# Response of a screened proton level: the Hulthén potential

## Model and question

Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$; one hartree is 27.211 eV. One nonrelativistic electron moves around a fixed nucleus of charge $Z$ with potential energy

$$V(r)=-\frac{Zd}{e^{dr}-1}.\tag{1}$$

Here $d>0$ is the screening parameter. Energies are measured from $V(\infty)=0$, so $\Delta E>0$ means weaker binding.

The nucleus is a proton in a free-electron gas that models an aluminium line. The density parameter is assumed to be $r_s=$ 2, and all results belong to this model. The density is $\rho=3/(4\pi r_s^3)$ and the Fermi wave number is $k_F=(3\pi^2\rho)^{1/3}$.

Take the response of the gas to be local and linear, $\delta\rho=-gV$, with the zero-temperature density of states $g=k_F/\pi^2$. Fix $d$ by requiring the screening cloud to hold $Z$ electrons:

$$Z=-g\int V\,\mathrm d^3r=\frac{8\pi\zeta(3)\,gZ}{d^2}
\quad\Rightarrow\quad d^2=\frac{8\zeta(3)}{\pi}k_F .\tag{2}$$

Here $\zeta$ is Riemann's zeta function. Thus $d\propto\rho^{1/6}$, and $d$ is independent of $Z$.

**Question.** In which direction, and by how much, does the level move when we

1. apply pressure,
2. heat the line,
3. raise the density severalfold,
4. change the condition that fixes $d$,
5. raise the nuclear charge,
6. change $l$ at that higher charge?

## The s levels

Write $E=-\kappa^2/2$ with $\kappa>0$, and set $y=e^{-dr}$, $a=\kappa/d$, $b=2Z/d$. For $l=0$ the reduced radial function $u$ obeys

$$\left(y\frac{\partial}{\partial y}\right)^2u+\left(\frac{by}{1-y}-a^2\right)u=0 .$$

The solution that decays at large $r$ is $u=y^a\sum_j c_jy^j$, with

$$\frac{c_{j+1}}{c_j}=\frac{j(j+2a)-b}{(j+1)(j+1+2a)} .$$

This is the series of $y^a\,{}_2F_1(a+s,a-s;1+2a;y)$, where $s=\sqrt{a^2+b}$. Gauss's theorem gives its value at $r=0$, that is at $y=1$:

$$u(0)=\frac{\Gamma(1+2a)}{\Gamma(1+a-s)\,\Gamma(1+a+s)} .$$

Regularity requires $u(0)=0$, hence $s=a+n$ with $n=1,2,\dots$ Then $b=n(n+2a)$, and

$$\kappa_n=\frac Zn-\frac{nd}{2},\qquad E_{ns}=-\frac12\left(\frac Zn-\frac{nd}{2}\right)^2 .\tag{3}$$

The level is bound for $\kappa_n>0$, which means $d<2Z/n^2$.

## The l splitting

Expand (1) in $d$:

$$V=-\frac Zr+\frac{Zd}{2}-\frac{Zd^2}{12}\,r+O(d^4).\tag{4}$$

The perturbation is central, so it is diagonal in $l$ and $m$ within a Coulomb shell. The Coulomb mean radius is $\langle r\rangle=[3n^2-l(l+1)]/(2Z)$. First-order theory gives, for $d/Z\to0$ at fixed $n$ and $l$,

$$E_{nl}=-\frac{Z^2}{2n^2}+\frac{Zd}{2}-\frac{d^2}{24}\left[3n^2-l(l+1)\right]+O(d^4).\tag{5}$$

The term linear in $r$ first contributes in second order at $d^4$. For $l=0$ the three terms shown add up to (3), so the series terminates.

## Reference state and sign rule

Equation (2) gives $d=$ 1.714. For $Z=1$ this lies between $1/2$ and $2$, so 1s is bound and 2s is not. With $\kappa\equiv\kappa_1=$ 0.143, the level is $E_{1s}=$ −0.279 eV.

Write $V=-(Z/r)f(dr)$ with $f(x)=x/(e^x-1)$. Since $e^{-x}>1-x$ for $x>0$, the function $f$ decreases, and $\partial V/\partial d>0$. By the Hellmann–Feynman theorem, **a larger $d$ raises each bound level**.

For the size, (3) gives $\partial E_{1s}/\partial d=\kappa/2$. Describe a density change by $\epsilon=\ln(\rho'/\rho)$, so that $d'=d\,e^{\epsilon/6}$. To first order,

$$\Delta E_{1s}=\frac{\kappa d}{12}\,\epsilon,\qquad \frac{\Delta|E_{1s}|}{|E_{1s}|}=-\frac{d}{6\kappa}\,\epsilon .\tag{6}$$

The coefficients are $\kappa d/12=$ 0.556 eV and $d/(6\kappa)=$ 2.00. The small $\kappa$ of this shallow level outweighs the weak sixth-root dependence of $d$.

## 1. Apply a pressure of 1 GPa

Let the gas follow the volume of the crystal at fixed electron number. The compiled room-temperature constants of aluminium (Blaschke) are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. The cubic bulk modulus is $K=(C_{11}+2C_{12})/3=$ 75.9 GPa, taken as constant.

*Reasoning.* Compression raises $\rho$, $g$ and $d$, so the level rises. With $\epsilon=p/K=$ 1.32 %, equation (6) predicts a rise of 7.33 meV.

*Calculation.* Inserting $d'=d\,e^{\epsilon/6}$ in (3) gives a rise of 7.29 meV. The binding energy falls by 2.62 %.

## 2. Heat by 100 K

Let temperature act through the volume alone, with $g$ keeping its zero-temperature form. The compiled linear expansion coefficient of aluminium at 293 K (Kaye and Laby) is $\alpha=$ 23.1 ppm/K, taken as constant.

*Reasoning.* Expansion dilutes the gas and weakens the screening, so the level falls. Here $\epsilon=-3\alpha\Delta T=$ −0.693 %, about half the magnitude of change 1. Equation (6) predicts $\Delta E_{1s}=$ −3.85 meV.

*Calculation.* Equation (3) gives $\Delta E_{1s}=$ −3.86 meV. Heat and pressure both act through $\epsilon$, so a pressure $3\alpha K\Delta T=$ 0.526 GPa cancels the shift.

## 3. Raise the density until the level disappears

*Reasoning.* The level reaches zero when $\kappa$ does. The initial slope $\partial\kappa/\partial\epsilon=-d/12$ puts this at $\epsilon\approx12\kappa/d$, a density ratio of 2.72. Since $d'$ is convex in $\epsilon$, the threshold must come earlier than this estimate.

*Calculation.* Setting $d'=2$ gives

$$\frac{\rho_c}{\rho}=\left(\frac2d\right)^6 .$$

The ratio is 2.53, corresponding to $r_s=$ 1.47. On approach, the binding energy vanishes as $(2-d')^2/8$ and the decay length $1/\kappa$ diverges.

The plot below shows $E_{1s}$ for $Z=1$ against the density ratio $\rho'/\rho$, measured from the reference state $r_s=$ 2 with $d$ fixed by condition (2). On the logarithmic axis the first-order result (6) is a straight line, which follows (3) for small changes such as 1 and 2 but reaches zero already at a ratio of 1.65. The full level, being quadratic in $\kappa$, bends away from this line and meets the continuum edge with zero slope at 2.53.

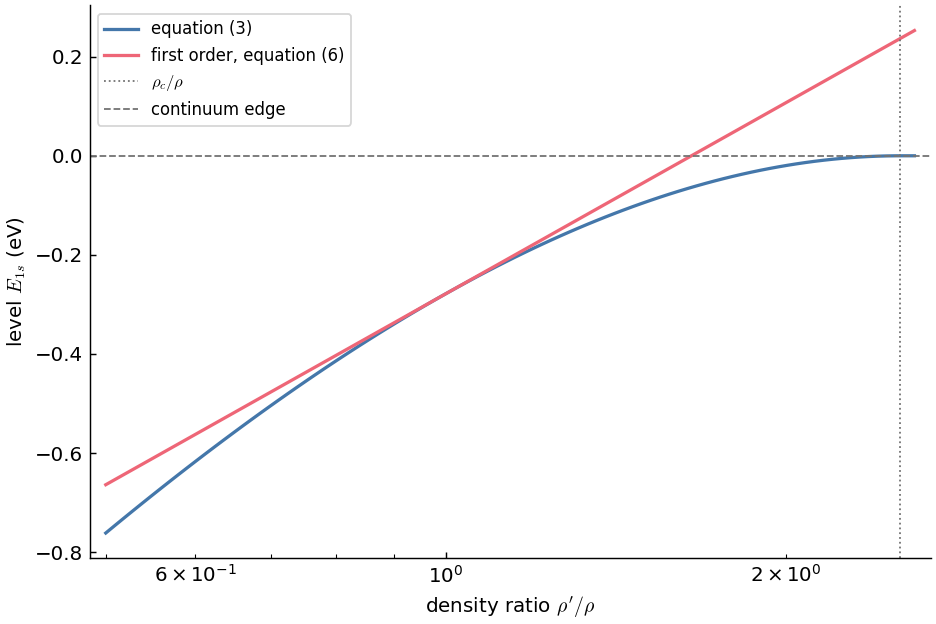

## 4. Fix d at the nucleus instead

Poisson's equation with $\delta\rho=-gV$ has the screened solution

$$V_Y=-\frac Zr e^{-qr}=-\frac Zr+Zq+O(r),\qquad q^2=4\pi g .$$

Replace condition (2) by the requirement that the constant term of (4) equal $Zq$. This gives $d'=2q$.

*Reasoning.* Condition (2) reads $d=\sqrt{2\zeta(3)}\,q$. The new condition multiplies $d$ by $\sqrt{2/\zeta(3)}=$ 1.29, so the level rises. The factor exceeds the available margin $2/d=$ 1.17, so the level should disappear.

*Calculation.* Now $d'=$ 2.21, and (3) gives $\kappa_1=$ −0.105. The negative value violates the decay condition, so no s level is bound. Because $d'\propto r_s^{-1/2}$, the level returns for $r_s>$ 2.44. At the assumed density, whether the proton binds an electron therefore depends on the condition chosen for $d$.

## 5. Raise the charge to Z = 14

Return to condition (2), keeping the linear response and the one-electron model.

*Reasoning.* The parameter $d$ is unchanged and $V\propto Z$, so the level falls. In (5) the Coulomb term grows as $Z^2$ and the leading screening shift as $Z$. Screening should thus remove a fraction of about $d/Z=$ 12.2 % of the Coulomb 1s binding energy $Z^2/2$. The condition $n^2<2Z/d$ also admits more levels.

*Calculation.* Equation (3) gives $E_{1s}=$ -86.37 hartree, against the Coulomb value -98.00 hartree. The fraction removed is 11.9 %. With $2Z/d=$ 16.3, four s levels are bound.

## 6. Go from 2s to 2p at Z = 14

*Reasoning.* The first two terms of (5) do not depend on $l$. The potential term $-Zd^2r/12$ lowers a state in proportion to its mean radius, which is $6/Z$ for 2s and $5/Z$ for 2p. The 2p level is lowered less and lies above 2s:

$$E_{2p}-E_{2s}=\frac{d^2}{12}+O(d^4).\tag{7}$$

At this order the splitting is independent of $Z$ and scales as $\rho^{1/3}$. The predicted value is 6.66 eV.

*Calculation.* Equation (3) gives $E_{2s}=$ -13.972 hartree. For 2p, diagonalise the radial Hamiltonian

$$H=-\frac12\frac{\partial^2}{\partial r^2}+\frac1{r^2}+V(r)$$

with the full potential (1) in the six functions $u_j=r^{j+2}e^{-Zr/2}$, $j=0,\dots,5$. The lowest Rayleigh–Ritz value is -13.733 hartree. It is a negative upper bound on $E_{2p}$, so 2p is bound. It lies 6.51 eV above 2s, which has the predicted sign and is 2.3 % below the leading term of (7).